A plane-wave calculation can soften its energy cutoff by adding a penalty to the kinetic energy $t$ of each wave:

$$p(t)=\frac{A}{2}\,\mathrm{erfc}\!\left(\frac{E_0-t}{\sigma}\right)$$

The penalty rises from 0 to its full height $A$ around $E_0=136.1$ eV, over a range set by the width $\sigma=21.8$ eV. Mixing a little of a high-energy wave into an electron state lowers the energy, and the penalty takes away part of that gain. A simple estimate, which neglects the coupling between different high waves and sets the energy of the electron state to zero, gives the lost fraction as $p/(t+p)$. The blue curve uses the height chosen for a calculation on silicon; each further curve has a height ten times larger.

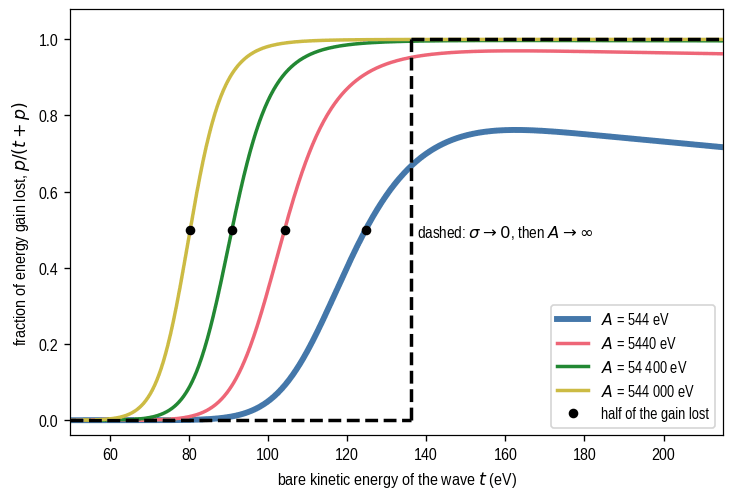

**Question.** Keep $\sigma$ at 21.8 eV and go on multiplying $A$ by ten, without end. What happens to the curves, according to this estimate?

**A.** They approach the dashed step, because an infinitely high penalty is a perfect cutoff at $E_0$.

**B.** They keep moving left, and the black dot shifts by the same energy for every factor of ten.

**C.** They keep moving left, until any wave you choose with $t>0$ has lost practically its whole gain.

**D.** They settle at a limiting curve somewhat to the left of the yellow one, because the shifts are getting smaller.

---

**Answer: C.**

Choose a wave at $t=60$ eV, where all four curves still lie close to zero. It is about $3.5\,\sigma$ below $E_0$, and the error function gives it a penalty of roughly $4\times10^{-7}A$. That share is tiny, but it is not zero, and it stays the same while $A$ grows. Half of the gain is lost when $p=t$, so the height needed is

$$A\approx\frac{60\ \text{eV}}{4\times10^{-7}}=1.5\times10^{8}\ \text{eV}.$$

A few more factors of ten, and almost nothing of the gain is left. The same argument works for every positive $t$; only the required height changes.

**Why A fails.** Follow the black dots from blue to yellow and compare them with the vertical dashed line. Each increase of $A$ carries the dot further from it. What does improve is the plateau on the right, where waves above $E_0$ are shut out more and more completely. The price is paid on the left, by waves that a cutoff at $E_0$ should have kept.

The dashed step belongs to the other order of limits. If $\sigma$ goes to zero first, the penalty below $E_0$ vanishes, and multiplying zero by any $A$ leaves zero. If $A$ goes to infinity first, it multiplies a small but finite tail, and the product has no bound.

**Why B fails.** Measure the three gaps between neighbouring dots, starting from the right. They are clearly unequal. Equal shifts would need, roughly, a tail that falls by the same factor for each step in energy. This tail falls nearly as a Gaussian, $e^{-(E_0-t)^2/\sigma^2}$, which drops faster the further you go from $E_0$. Over the range drawn, each new factor of ten therefore buys a smaller shift.

**Why D fails.** The gaps do shrink, but shrinking steps can still add up to any distance. Compare them: the second gap is about two thirds of the first, while the third is about four fifths of the second. The shrinking itself is slowing down. What rules out a limiting curve is the tail: a curve that stayed near zero at some positive $t$ would need a penalty there that stopped growing with $A$, and $p$ is proportional to $A$ everywhere.

**What to do with it.** To bring the yellow dot closer to the dashed line, reduce $\sigma$. The dot's distance from $E_0$ is a certain number of widths, and that number depends only weakly on where the dot sits. Halving $\sigma$ at the same $A$ therefore roughly halves the distance.